# Area-averaged offset field from a nearby reference disc

**Result.** A reference disc of radius $R$ carries perpendicular magnetization $M$ and thickness $t$, so its moment per area is $Mt$. A coaxial free disc of the same radius lies at spacing $z$. For $t\ll z\ll R$ the axial stray field averaged over the free disc is

$$\bar H=\frac{Mt}{\pi R}\left[\ln\frac{8R}{z}-2\right],$$

directed along the reference magnetization.

## 1. Premises and conventions

- SI units, $\mathbf B=\mu_0(\mathbf H+\mathbf M)$. $M$ and $H$ are in A/m, and $Mt$ is in A.
- The reference magnetization is uniform and rigid, $\mathbf M=M\hat{\mathbf z}$. There are no free currents.
- Both discs are circular and coaxial, with equal radius $R$.
- The free disc is uniformly magnetized along $\pm\hat{\mathbf z}$.
- In sections 3 to 6 both discs are thin compared with $z$. Section 8 removes this premise.
- $\bar H$ is the field of the reference disc alone. The free disc's own demagnetizing field is not part of it.

## 2. Why the area average is the offset

Let the free disc have magnetization $mM_f\hat{\mathbf z}$ with $m=\pm1$, and thickness $t_f$. In a uniform applied field $H_a\hat{\mathbf z}$ its energy is

$$E(m)=E_0-\mu_0 mM_f t_f\int_{\rm disc}(H_a+H_z)\,dS
=E_0-\mu_0 mM_f t_f\,\pi R^2\,(H_a+\bar H).$$

$E_0$ holds the self-demagnetizing and uniaxial anisotropy energies. Both are even in $m$, so they are equal in the two states. Hence

$$E(-1)-E(+1)=2\mu_0M_ft_f\,\pi R^2\,(H_a+\bar H).$$

The two states have equal energy at $H_a=-\bar H$. The balance point is therefore shifted by the area average of $H_z$. A positive $\bar H$ favours parallel alignment.

## 3. The reference disc as a current loop

The vector potential of a magnetized body is the sum over its dipoles:

$$\mathbf A(\mathbf r)=\frac{\mu_0}{4\pi}\int\mathbf M\times\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^3}\,dV'
=\frac{\mu_0}{4\pi}\int\mathbf M\times\nabla'\frac{1}{|\mathbf r-\mathbf r'|}\,dV'.$$

$\mathbf M$ is constant, so the gradient theorem turns this into a surface integral with outward normal $\mathbf n'$:

$$\mathbf A(\mathbf r)=\frac{\mu_0}{4\pi}\oint\frac{\mathbf M\times\mathbf n'}{|\mathbf r-\mathbf r'|}\,dS'.$$

On the flat faces $\hat{\mathbf z}\times(\pm\hat{\mathbf z})=0$. On the rim $\hat{\mathbf z}\times\hat{\boldsymbol\rho}'=\hat{\boldsymbol\phi}'$. The rim thus carries a surface current $M$ per unit height. Every point of the free disc is at least $z\gg t$ away from it, so the rim acts as a filament with current

$$I=Mt.$$

**Check on the axis.** Direct summation of the dipole fields of the sheet gives

$$H_z(0,z)=\frac{Mt}{2}\int_0^R\frac{\rho(2z^2-\rho^2)}{(\rho^2+z^2)^{5/2}}\,d\rho
=\frac{Mt\,R^2}{2(R^2+z^2)^{3/2}}.$$

This is the axial field of a loop with current $Mt$, with the same sign. For $z\ll R$ it tends to $Mt/(2R)$.

## 4. From the average to a line integral

The free disc lies outside the reference magnet, so the reference field there obeys $\mathbf H=\mathbf B/\mu_0$. Stokes' theorem on the free disc gives

$$\bar H=\frac{1}{\mu_0\pi R^2}\int_{\rm disc}B_z\,dS=\frac{1}{\mu_0\pi R^2}\,2\pi R\,A_\phi(R,z)=\frac{2A_\phi(R,z)}{\mu_0R}.$$

For the filament, the current element at azimuth $\phi$ from the field point contributes its projection $\cos\phi$. The radial projections cancel in pairs $\pm\phi$. The distance between two points on the two rims is $\sqrt{2R^2(1-\cos\phi)+z^2}$. Therefore

$$A_\phi(R,z)=\frac{\mu_0MtR}{4\pi}\int_0^{2\pi}\frac{\cos\phi\,d\phi}{\sqrt{2R^2(1-\cos\phi)+z^2}},$$

$$\bar H=\frac{Mt}{2\pi}\int_0^{2\pi}\frac{\cos\phi\,d\phi}{\sqrt{2R^2(1-\cos\phi)+z^2}}.$$

Set $\phi=2\theta$. Then $1-\cos\phi=2\sin^2\theta$ and $\cos\phi=1-2\sin^2\theta$. The integrand is symmetric about $\theta=\pi/2$, so $\int_0^{2\pi}d\phi$ becomes $4\int_0^{\pi/2}d\theta$. With $\varepsilon=z/(2R)$ the root is $2R\sqrt{\sin^2\theta+\varepsilon^2}$, and

$$\bar H=\frac{Mt}{\pi R}\,J(\varepsilon),\qquad
J(\varepsilon)=\int_0^{\pi/2}\frac{1-2\sin^2\theta}{\sqrt{\sin^2\theta+\varepsilon^2}}\,d\theta.$$

This step does not use $z\ll R$.

**Closed form.** Write the numerator as $(1+2\varepsilon^2)-2(\sin^2\theta+\varepsilon^2)$ and replace $\theta$ by $\pi/2-\theta$. Then $\sin^2\theta+\varepsilon^2$ becomes $(1+\varepsilon^2)(1-k^2\sin^2\theta)$ with $k^2=1/(1+\varepsilon^2)$. Hence

$$J(\varepsilon)=\frac{1+2\varepsilon^2}{\sqrt{1+\varepsilon^2}}\,K-2\sqrt{1+\varepsilon^2}\,E,$$

where the complete elliptic integrals are

$$K=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad
E=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta.$$

## 5. Small spacing

Write $q=\sqrt{\sin^2\theta+\varepsilon^2}$. Split the leading 1 in the numerator as $\cos\theta+(1-\cos\theta)$:

$$J=J_1+J_2-2J_3,$$

$$J_1=\int_0^{\pi/2}\frac{\cos\theta}{q}\,d\theta,\quad
J_2=\int_0^{\pi/2}\frac{1-\cos\theta}{q}\,d\theta,\quad
J_3=\int_0^{\pi/2}\frac{\sin^2\theta}{q}\,d\theta.$$

**$J_1$.** Substituting $u=\sin\theta$,

$$J_1=\int_0^1\frac{du}{\sqrt{u^2+\varepsilon^2}}=\operatorname{arsinh}\frac1\varepsilon
=\ln\frac2\varepsilon+\ln\frac{1+\sqrt{1+\varepsilon^2}}{2}.$$

Since $\sqrt{1+\varepsilon^2}\le1+\varepsilon^2/2$ and $\ln(1+x)\le x$, the last logarithm lies between 0 and $\varepsilon^2/4$.

**$J_2$.** At $\varepsilon=0$,

$$\int_0^{\pi/2}\frac{1-\cos\theta}{\sin\theta}\,d\theta=\int_0^{\pi/2}\tan\frac\theta2\,d\theta=-2\ln\cos\frac\pi4=\ln2.$$

For the remainder use $0\le q-\sin\theta\le\varepsilon$ and $q\ge\sin\theta$:

$$0\le(1-\cos\theta)\left(\frac1{\sin\theta}-\frac1q\right)
=\frac{(1-\cos\theta)(q-\sin\theta)}{q\sin\theta}
\le\varepsilon\,\frac{1-\cos\theta}{\sin^2\theta}=\frac{\varepsilon}{1+\cos\theta}\le\varepsilon.$$

Integration gives $\ln2-\pi\varepsilon/2\le J_2\le\ln2$.

**$J_3$.** At $\varepsilon=0$ the integral is $\int_0^{\pi/2}\sin\theta\,d\theta=1$. The remainder obeys

$$0\le\sin\theta-\frac{\sin^2\theta}{q}=\frac{\sin\theta\,(q-\sin\theta)}{q}\le\varepsilon,$$

so $1-\pi\varepsilon/2\le J_3\le1$.

**Sum.**

$$J(\varepsilon)=\ln\frac2\varepsilon+\ln2-2+r=\ln\frac4\varepsilon-2+r,\qquad
|r|\le\pi\varepsilon+\frac{\varepsilon^2}{4}.$$

The bound on $r$ vanishes as $\varepsilon\to0$.

## 6. Result

Since $4/\varepsilon=8R/z$,

$$\boxed{\;\bar H=\frac{Mt}{\pi R}\left[\ln\frac{8R}{z}-2\right],\qquad t\ll z\ll R\;}$$

The omitted part of the bracket is at most $\pi z/(2R)+z^2/(16R^2)$ in magnitude.

## 7. Consequences

**Spacing.** Doubling $z$ within the range $z\ll R$ lowers $\bar H$ by $Mt\ln2/(\pi R)$. This step does not depend on the initial spacing.

**Diameter.** At fixed $Mt$ and $z$,

$$\frac{\partial\bar H}{\partial R}=\frac{Mt}{\pi R^2}\left[3-\ln\frac{8R}{z}\right].$$

This is negative for $8R/z>e^3$, so the offset then grows as the junction shrinks.

**Centre against average.** For $z\ll R$ the centre field is $Mt/(2R)$. The ratio is

$$\frac{\bar H}{H_z(0,z)}=\frac2\pi\left[\ln\frac{8R}{z}-2\right].$$

It diverges logarithmically as $z/R\to0$, while the centre field stays finite. The centre field therefore cannot replace the average in the energy of section 2.

The plot below shows the area average and the centre field of a thin reference disc against $z/R$, both in units of $Mt/(\pi R)$ at fixed $Mt$ and $R$. Towards small spacing the average keeps rising while the centre field levels off. The logarithmic form follows the full average there and falls below it as $z$ approaches $R$.

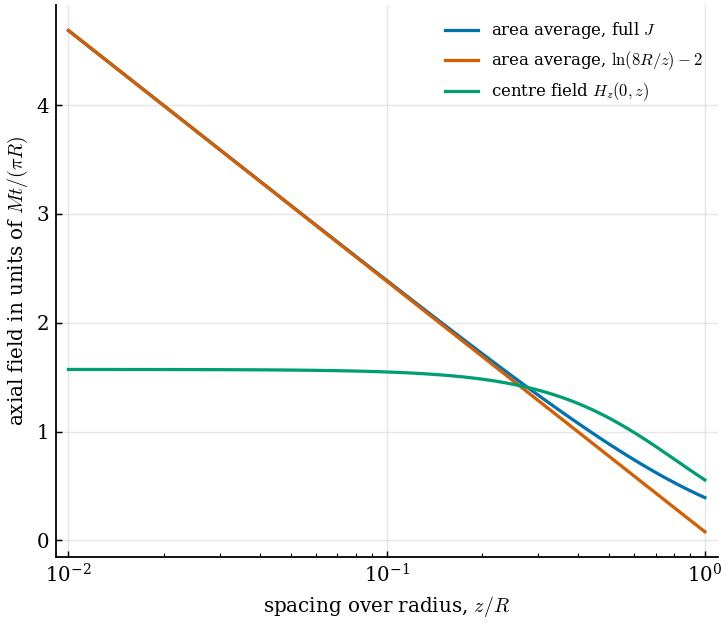

## 8. Layers of finite thickness

Let the facing surfaces be separated by a gap $b$, and let $b+t+t_f\ll R$. The premise $t\ll z$ is now dropped.

Cut the reference disc into slices $dx$ at depth $x$ behind its facing surface, and the free disc into slices $dy$ at depth $y$ behind its own. A pair of slices has spacing $s=b+x+y$, and the reference slice has moment per area $M\,dx$. The boxed result holds for each pair. Fields add, and the energy of section 2 averages $H_z$ over the free volume:

$$\bar H=\frac{M}{\pi R\,t_f}\int_0^{t}dx\int_0^{t_f}dy\left[\ln\frac{8R}{b+x+y}-2\right]
=\frac{Mt}{\pi R}\,(\ell-2).$$

Here $\ell$ is the mean of $\ln(8R/s)$ over both thicknesses. Define

$$G(s)=\frac{s^2}{2}\ln\frac{8R}{s}+\frac{3s^2}{4}.$$

Then $G'(s)=s\ln(8R/s)+s$ and $G''(s)=\ln(8R/s)$. Integrating twice,

$$\ell=\frac{G(b+t+t_f)-G(b+t)-G(b+t_f)+G(b)}{t\,t_f}.$$

Let $z=b+(t+t_f)/2$ be the distance between the midplanes, which is the mean of $s$. The function $\ln(8R/s)$ is convex in $s$, so Jensen's inequality gives $\ell\ge\ln(8R/z)$. Inserting the midplane distance in the boxed formula thus gives a lower estimate of the thickness-averaged expression.

The remainder bound of section 5 increases with spacing. Its value at the largest spacing $b+t+t_f$ therefore also bounds the remainder of the average.

## 9. Numerical illustration: 200 nm test junction

The model junction has a diameter of 200 nm, so $R$ = 100 nm. Its Co/Pd reference layer is represented by one uniform layer with these assumed parameters:

- magnetization averaged over the multilayer, $M$ = 5 × 10⁵ A/m;
- reference thickness $t$ = 4 nm;
- free-layer thickness $t_f$ = 1.5 nm;
- gap $b$ = 1.2 nm.

The moment per area is $Mt$ = 0.00200 A, and the prefactor is $Mt/(\pi R)$ = 6370 A/m. The midplane distance is $z$ = 3.95 nm. Here $t$ is larger than $z$, so section 8 applies.

**Small-spacing form.** The integral $J$ and its logarithmic form compare as follows.

| Slice spacing | $s$ (nm) | $J$ | $\ln(8R/s)-2$ |
|---|---|---|---|
| $b$ | 1.2 | 4.5025 | 4.5023 |
| $z$ | 3.95 | 3.3124 | 3.3109 |
| $b+t+t_f$ | 6.70 | 2.7862 | 2.7825 |

**Average.** The thickness-averaged logarithm is $\ell$ = 5.366, and

$$\bar H=\frac{Mt}{\pi R}(\ell-2)$$

gives $\bar H$ = 2.14 × 10⁴ A/m, or $\mu_0\bar H$ = 26.9 mT. The remainder bound at the largest spacing limits the error of the logarithmic form to 0.844 mT.

**Comparison.** The boxed formula with the midplane distance gives 26.5 mT, below the thickness average as section 8 requires. The small-spacing centre field $\mu_0Mt/(2R)$ is 12.6 mT, which is smaller than both.

In this model the parallel and antiparallel states have equal energy at an applied field $\mu_0H_a$ = −26.9 mT, where the positive direction is that of the reference magnetization.